# Flicker floor of adjacent averaging windows

## Statement

Let a noise voltage $v(t)$ have zero mean and the one-sided power spectral density

$$S(f)=\frac{\kappa}{f},\qquad f>0,$$

where one-sided means that a variance is the integral of the density over positive frequencies. The constant $\kappa$ then has the unit V². Let $\bar v_1$ and $\bar v_2$ be the continuous averages of $v$ over two contiguous windows, each of length $T$, and let $D=\bar v_2-\bar v_1$. Then

$$\boxed{\operatorname{Var}D=4\kappa\ln 2}$$

for every $T>0$. The Allan variance of the same averages is defined with a factor one half,

$$\sigma_A^2=\tfrac12\left\langle(\bar v_2-\bar v_1)^2\right\rangle=2\kappa\ln 2,$$

so it is half the variance of the difference.

The spectrum $\kappa/f$ is understood as the limit of a stationary noise with density $\kappa/f$ between $f_L$ and $f_H$ and zero outside, as $f_L\to0$ and $f_H\to\infty$. The variance of $D$ converges in this limit.

## Setting: many-sample readout of a follower

A model pixel is read through a buried-channel NMOS source follower. The readout takes $M$ samples of the reset level, transfers the charge, and takes $M$ samples of the signal level. The output is the mean of the second group minus the mean of the first.

Each sample is modelled as the average of the follower output over its own slot of length $\tau$. The slots adjoin, and the transfer is instantaneous at the boundary between the groups. The mean of $M$ samples is therefore the continuous average over $T=M\tau$. The transferred charge adds a constant step to the second group; this shifts the mean of the output and leaves its variance unchanged.

The follower noise is the sum of two uncorrelated parts, flicker noise $\kappa/f$ and white noise of one-sided density $S_w$. All voltages refer to the follower output. The parameters of the model are:

- assumed flicker constant $\kappa$ = 4 × 10⁻¹⁰ V²
- assumed white density $S_w$ = 4 × 10⁻¹⁵ V²/Hz
- assumed slot length $\tau$ = 1000 ns
- assumed conversion gain $g$ = 0.1 mV per electron

The task is to find the smallest $M$ for which the rms readout noise does not exceed 0.30 electrons.

## Wrong attempt

**This attempt is wrong, and so is its answer.**

White noise in disjoint windows is uncorrelated. Each average has variance $\tfrac12S_w/T$, so the white part of the difference has variance $S_w/T=S_w/(M\tau)$.

For the flicker part, the two windows are adjacent and of equal length, which is the arrangement of the Allan variance. For $\kappa/f$ noise this is $\sigma_A^2=2\kappa\ln2$. Hence

$$\operatorname{Var}D_{\text{flicker}}=\sigma_A^2=2\kappa\ln2 .$$

The total is

$$\sigma^2=\frac{S_w}{M\tau}+2\kappa\ln2 .$$

The flicker floor comes out as 0.235 electrons, which lies below the target. With the target voltage $V_t=g\,n_t$, where $n_t$ is the target in electrons, the condition $\sigma^2\le V_t^2$ gives

$$M\ge\frac{S_w}{\tau\,(V_t^2-2\kappa\ln2)} .$$

**Wrong answer:** $M$ = 12 samples per group meet the target.

## The symptom

The rule used for the flicker part can be tried on the white part, whose answer is known independently.

White noise of one-sided density $S_w$ has the autocovariance $\tfrac12S_w\,\delta(t-t')$. The variance of one average is therefore

$$\frac1{T^2}\int_0^T\!\!\int_0^T\frac{S_w}{2}\,\delta(t-t')\,dt\,dt'=\frac12\,\frac{S_w}{T}.$$

The two averages are uncorrelated, so their variances add and $\langle D^2\rangle=S_w/T$. The Allan variance is half of this, $\tfrac12S_w/T$.

If the variance of the difference were the Allan variance, the difference of two uncorrelated averages would be no noisier than one of them. The attempt itself uses $S_w/T$ for the white part. It thus adds a full variance for one noise source to a half variance for the other.

## The faulty line

The faulty line is

$$\operatorname{Var}D_{\text{flicker}}=\sigma_A^2 .$$

The value $\sigma_A^2=2\kappa\ln2$ is correct. The identification with the variance of the readout difference is not. Since the noise contribution to $D$ has zero mean, the definition of the Allan variance gives

$$\operatorname{Var}D_{\text{flicker}}=2\sigma_A^2=4\kappa\ln2 .$$

The readout subtracts the two averages and does not divide the result by $\sqrt2$, so the factor one half has no place in its variance.

## Mended derivation

**Step 1: the weight and its transform.** Put the boundary between the windows at $t=0$. Then

$$D=\int w(t)\,v(t)\,dt,\qquad
w(t)=\begin{cases}-1/T,&-T<t<0\\ +1/T,&0<t<T\end{cases}$$

and $w=0$ elsewhere. Its Fourier transform is

$$H(f)=\int w(t)\,e^{-2\pi i f t}\,dt
=-\frac{2i}{T}\int_0^T\sin(2\pi f t)\,dt
=-2i\,\frac{\sin^2(\pi fT)}{\pi fT}.$$

**Step 2: the variance as an integral.** For a stationary noise, the variance of a linear functional is the integral of the density times $|H|^2$:

$$\operatorname{Var}D=\int_0^\infty\frac{\kappa}{f}\,\frac{4\sin^4(\pi fT)}{(\pi fT)^2}\,df .$$

At low frequency the integrand is proportional to $f$, and at high frequency it is bounded by a multiple of $f^{-3}$. The integral converges at both ends, so both cutoffs can be removed.

**Step 3: the averaging time drops out.** With $x=\pi fT$ one has $df/f=dx/x$, and

$$\operatorname{Var}D=4\kappa\,J,\qquad J=\int_0^\infty\frac{\sin^4x}{x^3}\,dx .$$

No $T$ remains.

**Step 4: the integral.** Integrate by parts twice. The boundary terms contain $\sin^4x/x^2$ and $\sin^3x\cos x/x$, which vanish at both ends. What remains is

$$J=\frac12\int_0^\infty\frac{1}{x}\,\frac{d^2}{dx^2}\sin^4x\,dx .$$

From $\sin^4x=\tfrac18(3-4\cos2x+\cos4x)$ the second derivative is $2(\cos2x-\cos4x)$. Hence

$$J=\int_0^\infty\frac{\cos2x-\cos4x}{x}\,dx .$$

Start the integral at $\varepsilon>0$ and substitute $u=2x$ in the first term and $u=4x$ in the second. The parts above $u=4\varepsilon$ cancel:

$$J=\lim_{\varepsilon\to0}\int_{2\varepsilon}^{4\varepsilon}\frac{\cos u}{u}\,du=\ln2 ,$$

because $\cos u\to1$ on the shrinking interval. Therefore $\operatorname{Var}D=4\kappa\ln2$. $\blacksquare$

## Second proof, in the time domain

This route uses no transfer function and shows how the two averages combine.

With the lower cutoff $f_L$ kept, the autocovariance at separation $s>0$ is

$$R(s)=\kappa\int_{f_L}^\infty\frac{\cos(2\pi fs)}{f}\,df=-\kappa\left[\gamma+\ln(2\pi f_Ls)\right]+r(s),$$

where $\gamma$ is Euler's constant and $r(s)\to0$ uniformly for $0<s/T\le2$ as $f_L\to0$. The two averages have equal variance, so

$$\operatorname{Var}D=2(A-B).$$

Here $A$ is the mean of $R(|t-t'|)$ with both times in the same window, and $B$ is its mean with the times in different windows. The constants in $R$ cancel in $A-B$, and the means of the logarithm are left.

Measure separations in units of $T$. Within one window the separation has the density $2(1-s)$ on $0<s<1$, and

$$\int_0^1 2(1-s)\ln s\,ds=-\frac32 .$$

Across the two windows the density is $s$ on $0<s<1$ and $2-s$ on $1<s<2$, and

$$\int_0^1 s\ln s\,ds+\int_1^2(2-s)\ln s\,ds=2\ln2-\frac32 .$$

Thus $A-B\to\kappa\left[(2\ln2-\tfrac32)-(-\tfrac32)\right]=2\kappa\ln2$, and again $\operatorname{Var}D=4\kappa\ln2$.

The variance $A$ of a single average grows without bound as $f_L\to0$. The covariance $B$ grows by the same amount, which leaves a finite difference.

## Size of the error in the setting

The correct total for the model readout is

$$\sigma^2=\frac{S_w}{M\tau}+4\kappa\ln2 .$$

The first term falls as $1/M$. The second does not depend on $M$ and is the flicker floor.

| Flicker floor | With the slip | Mended |
|---|---|---|
| Variance | $2\kappa\ln2$ | $4\kappa\ln2$ |
| Rms voltage at the follower output, mV | 0.0235 | 0.0333 |
| Rms noise, electrons | 0.235 | 0.333 |

The slip halves the flicker variance. It makes the rms floor too small by the factor $1/\sqrt2$, which is an error of 29.3 % of the correct value.

The design conclusion changes as well. The mended floor lies above the target of 0.30 electrons. Since the white term is positive, **no number of samples meets the target** in this model. With the 12 samples per group from the wrong attempt, the rms noise is 0.380 electrons.

The mended curve levels off above the target line, while the curve with the slip crosses it. Both show the rms readout noise in electrons against $M$, drawn as a continuous variable, for $\kappa$ = 4 × 10⁻¹⁰ V², $S_w$ = 4 × 10⁻¹⁵ V²/Hz, $\tau$ = 1000 ns and $g$ = 0.1 mV per electron.

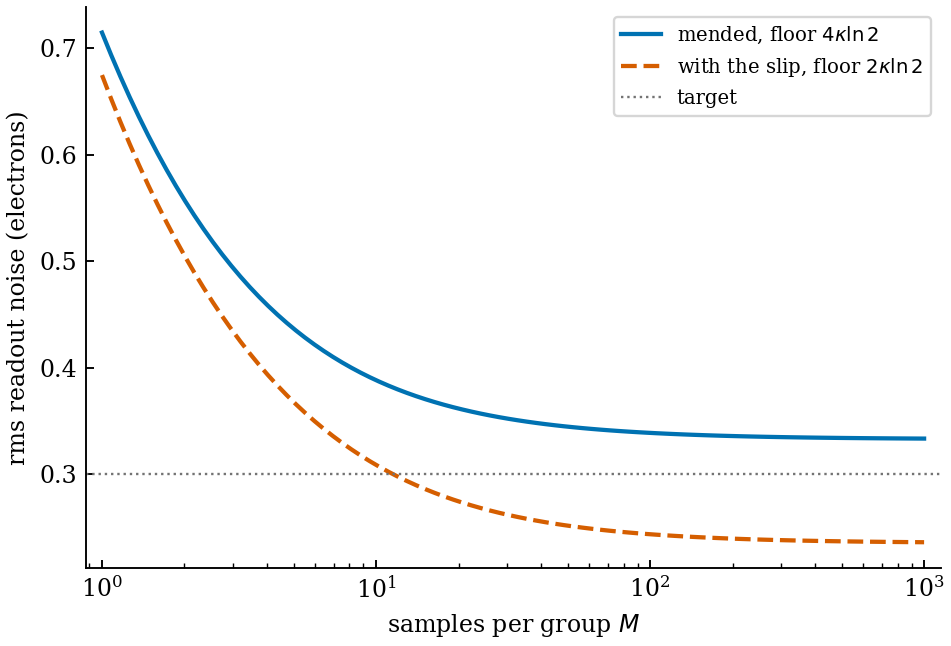

A finite $M$ that meets the target exists if and only if the floor lies below it:

$$4\kappa\ln2<V_t^2\quad\Longleftrightarrow\quad \kappa<\frac{V_t^2}{4\ln2}.$$

For the assumed conversion gain the bound is $\kappa$ < 3.25 × 10⁻¹⁰ V². The follower of the model exceeds it. Once $\kappa$ satisfies the bound, the required number of samples is the smallest integer with

$$M\ge\frac{S_w}{\tau\,(V_t^2-4\kappa\ln2)} .$$